\section{Pull-off of a particle flattened by adhesion}

A sphere of radius $R$ touches a plane wafer. The work of adhesion $W$ is the work per unit area needed to separate the two surfaces from contact to infinity. Forces are counted as magnitudes, and no external load acts while the contact forms. The particle can flow plastically; the wafer stays elastic. Two flow thresholds describe the particle: $H$ is the mean contact pressure at which it flows during its residence on the wafer, and $H_s$ is the mean tension at which it flows during the pull. Both bodies are elastically isotropic, with Young's moduli $E_i$ and Poisson ratios $\nu_i$, and
\begin{equation}
\frac{1}{E^*}=\frac{1}{E_1'}+\frac{1}{E_2'},\qquad E_i'=\frac{E_i}{1-\nu_i^2}.
\label{eq:estar}
\end{equation}
The contact radius $a$ is taken as small compared with $R$, so that each body responds as a half-space.

\subsection*{Problem 1. The contact radius}

Plastic flow has truncated the sphere to a flat of radius $a$ and left its profile outside the flat unchanged. The surfaces attract with a stress $\sigma(h)$ that depends on the local gap $h$ and has a range small compared with $R$. Find the attractive load and the contact radius.

\paragraph{Solution.} Near the contact the sphere is a paraboloid, so the gap outside the flat is
\begin{equation}
h(r)=\frac{r^2-a^2}{2R},\qquad r\ge a .
\end{equation}
Hence $r\,dr=R\,dh$, and the attraction across the gap adds up to
\begin{equation}
P=\int_a^\infty \sigma(h(r))\,2\pi r\,dr
=2\pi R\int_0^\infty\sigma(h)\,dh=2\pi WR .
\label{eq:load}
\end{equation}
The load depends neither on $a$ nor on the form of $\sigma(h)$. The flat carries it at the mean pressure $H$, so $\pi a^2H=2\pi WR$ and
\begin{equation}
a=\left(\frac{2WR}{H}\right)^{1/2}.
\label{eq:a}
\end{equation}

\subsection*{Problem 2. Which particles are flattened}

Let the contact follow Hertz's law until its mean pressure reaches $H$, and let the mean pressure equal $H$ from then on. Assign the load $P=2\pi WR$ to the elastic contact too. Find the radii for which attraction alone brings about plastic contact.

\paragraph{Solution.} Hertz's law gives the elastic contact radius
\begin{equation}
a_H^3=\frac{3PR}{4E^*}=\frac{3\pi WR^2}{2E^*}.
\end{equation}
The elastic mean pressure $P/(\pi a_H^2)$ exceeds $H=P/(\pi a^2)$ if $a_H<a$. Raising this inequality to the sixth power gives
\begin{equation}
\frac{9\pi^2W^2R^4}{4E^{*2}}<\frac{8W^3R^3}{H^3},
\end{equation}
which is the condition
\begin{equation}
R<R_c,\qquad R_c=\frac{32\,E^{*2}W}{9\pi^2H^3}.
\label{eq:rc}
\end{equation}
Particles smaller than $R_c$ are flattened plastically; larger ones remain elastic in this model.

\subsection*{Problem 3. Compliance of the flat contact}

For the pull, treat the flattened contact as a relaxed, flat, frictionless junction of radius $a$ between two half-spaces. A force $F$ pulls the bodies apart. Find their relative displacement $\delta$ and the stored elastic energy $U$.

\paragraph{Solution.} Boussinesq's solution for a flat circular punch has the tensile stress
\begin{equation}
t(r)=\frac{F}{2\pi a\sqrt{a^2-r^2}},\qquad r<a,
\end{equation}
and gives a uniform surface displacement within the circle. Both surfaces therefore remain flat there and stay joined. The displacement can be evaluated at the centre, where a point force $dF$ at distance $r$ contributes $dF/(\pi E_i'r)$:
\begin{equation}
u_i=\frac{1}{\pi E_i'}\int_0^a\frac{t(r)}{r}\,2\pi r\,dr
=\frac{F}{\pi aE_i'}\int_0^a\frac{dr}{\sqrt{a^2-r^2}}
=\frac{F}{2aE_i'} .
\end{equation}
Adding the two displacements with Eq.~\eqref{eq:estar} yields
\begin{equation}
\delta=\frac{F}{2aE^*},\qquad U=\frac{F\delta}{2}=\frac{F^2}{4aE^*}.
\label{eq:compliance}
\end{equation}

\subsection*{Problem 4. The brittle pull-off force}

The junction separates as a crack that runs inward from its edge. All work of adhesion is spent at this edge, and the attraction across the outer gap is not counted again. The range $z_0$ of the attraction is taken as so short that the mean tension in the junction stays far below $W/z_0$, the mean attractive stress over this range. No plastic flow occurs during the pull. Find the force at which the junction fails under a fixed load.

\paragraph{Solution.} The potential energy comprises the elastic energy, the potential $-F\delta$ of the load and the adhesion energy:
\begin{equation}
\Pi(a)=\frac{F^2}{4aE^*}-\frac{F^2}{2aE^*}-\pi Wa^2
=-\frac{F^2}{4aE^*}-\pi Wa^2 .
\end{equation}
Its derivative at fixed $F$ is
\begin{equation}
\frac{d\Pi}{da}=\frac{F^2}{4E^*a^2}-2\pi Wa .
\label{eq:dpi}
\end{equation}
While this is negative, shrinkage of the contact would raise the energy, and the edge does not recede. It vanishes at
\begin{equation}
F=\left(8\pi E^*Wa^3\right)^{1/2}.
\label{eq:punch}
\end{equation}
The right-hand side of Eq.~\eqref{eq:dpi} decreases with $a$. Once the edge has moved inward at this force, the derivative is positive, and each further shrinkage lowers the energy. The junction thus fails completely at the force of Eq.~\eqref{eq:punch}. Inserting the contact radius of Eq.~\eqref{eq:a} gives
\begin{equation}
F=2^{9/4}\pi^{1/2}\,\frac{E^{*1/2}\,W^{5/4}\,R^{3/4}}{H^{3/4}} .
\label{eq:final}
\end{equation}
The pull-off force scales as $R^{3/4}$, whereas the attractive load that formed the contact scales as $R$.

\subsection*{Problem 5. When the separation is brittle}

Let the particle flow during the pull if the mean tension in the contact reaches $H_s$. Find the radii for which plastic formation and brittle separation are compatible.

\paragraph{Solution.} The mean tension at pull-off is
\begin{equation}
p_s=\frac{F}{\pi a^2}=\left(\frac{8E^*W}{\pi a}\right)^{1/2}.
\end{equation}
With Eqs.~\eqref{eq:a} and \eqref{eq:rc} its fourth power becomes
\begin{equation}
\left(\frac{p_s}{H}\right)^4=\frac{64E^{*2}W^2}{\pi^2a^2H^4}
=\frac{32E^{*2}W}{\pi^2RH^3}=\frac{9R_c}{R}.
\label{eq:ps}
\end{equation}
Plastic formation requires $R<R_c$, and so $p_s/H>\sqrt{3}$. If the particle had the same threshold in both stages, $H_s=H$, it would flow before the crack could run, for every $R<R_c$. Absence of flow during the pull requires $p_s<H_s$. Together the conditions $R<R_c$ and $p_s<H_s$ read
\begin{equation}
9R_c\left(\frac{H}{H_s}\right)^4<R<R_c ,
\label{eq:window}
\end{equation}
an interval that exists if $H_s/H>\sqrt{3}$. Equation~\eqref{eq:final} holds for particles within it that also meet the premise $p_s\ll W/z_0$ of Problem 4. Since $\pi a^2H=2\pi WR$, the ratio $p_s/H$ is also the ratio of the pull-off force to the attractive load:
\begin{equation}
\frac{F}{2\pi WR}=\left(\frac{9R_c}{R}\right)^{1/4}.
\label{eq:ratio}
\end{equation}

\subsection*{Problem 6. A gold particle on silicon}

A gold particle of diameter 100 $\mu$m lies on a silicon wafer. Assume $W=$ 1 J/m$^2$, $z_0=$ 0.3 nm, $H=$ 0.2 GPa and, for the faster pull, $H_s=$ 0.6 GPa. Find the contact radius and the pull-off force, check the conditions of the model, and compare particles of half and twice the diameter.

\paragraph{Solution.} The compiled elastic constants $C_{11}$, $C_{12}$ and $C_{44}$ are 192.44, 162.98 and 42 GPa for gold at room temperature (Blaschke), and 165.64, 63.94 and 79.51 GPa for silicon (Oses 2018, temperature not stated). Each cubic crystal is replaced by an isotropic body with the bulk modulus $K$ and the Hill shear modulus $G$, which is the mean of the Voigt and Reuss values:
\begin{equation}
\begin{aligned}
K&=\frac{C_{11}+2C_{12}}{3},\\
G&=\frac12\left[\frac{C_{11}-C_{12}+3C_{44}}{5}
+\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}\right].
\end{aligned}
\end{equation}
The isotropic relations between the moduli then give
\begin{equation}
E'=\frac{4G\,(K+G/3)}{K+4G/3}.
\end{equation}
This is 95.9 GPa for gold and 171 GPa for silicon, so $E^*=$ 61.5 GPa.

For $R=$ 50 $\mu$m, Eq.~\eqref{eq:a} gives $a=$ 0.707 $\mu$m. The attractive load is 0.314 mN, and the pull-off force from Eq.~\eqref{eq:punch} is
\begin{equation}
F=\text{0.739 mN}.
\end{equation}
It exceeds the attractive load by the factor 2.35, in accordance with Eq.~\eqref{eq:ratio}.

The interval of Eq.~\eqref{eq:window} extends from $R=$ 18.9 $\mu$m to $R_c=$ 170 $\mu$m. It contains the particle and also those of half and twice its diameter:

\begin{center}
\begin{tabular}{cccc}
\hline
Diameter ($\mu$m) & $a$ ($\mu$m) & $p_s$ (GPa) & $F$ (mN)\\
\hline
50 & 0.500 & 0.559 & 0.439\\
100 & 0.707 & 0.470 & 0.739\\
200 & 1 & 0.396 & 1.24\\
\hline
\end{tabular}
\end{center}

In all three cases $a$ is less than a tenth of $R$, and $p_s$ lies below the assumed $H_s$ and below a fifth of $W/z_0=$ 3.33 GPa. Each doubling of the diameter multiplies the pull-off force by $2^{3/4}=$ 1.68. Because $W$, $H$ and $H_s$ are assumed, these forces are results of the model for a gold particle with the stated parameters.

The plot below shows the two limits of Eq.~\eqref{eq:window} as functions of $H_s$, with $W=$ 1 J/m$^2$, $H=$ 0.2 GPa and $E^*=$ 61.5 GPa held fixed. Plastic formation and brittle separation are compatible below the line $R=R_c$ and above the falling curve, in a region that opens at $H_s=\sqrt{3}\,H$ and widens as $H_s$ grows. The three particles of the table, marked at $H_s=$ 0.6 GPa, lie inside it.

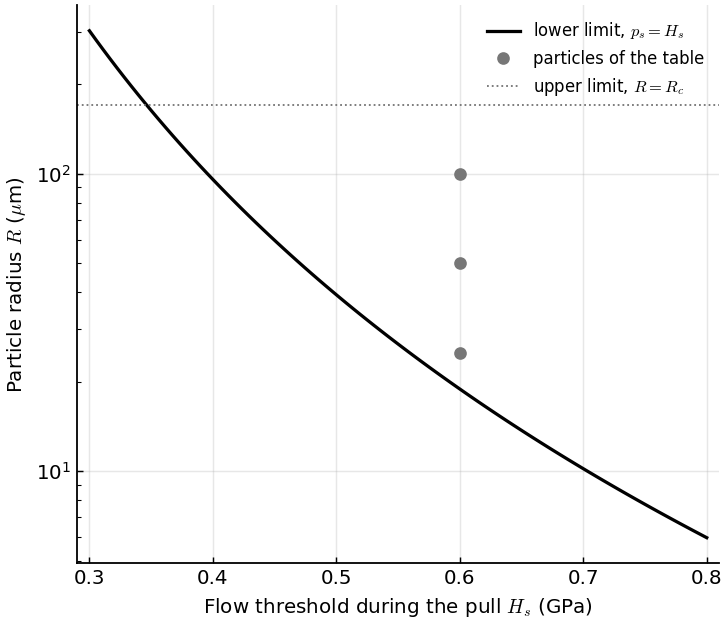

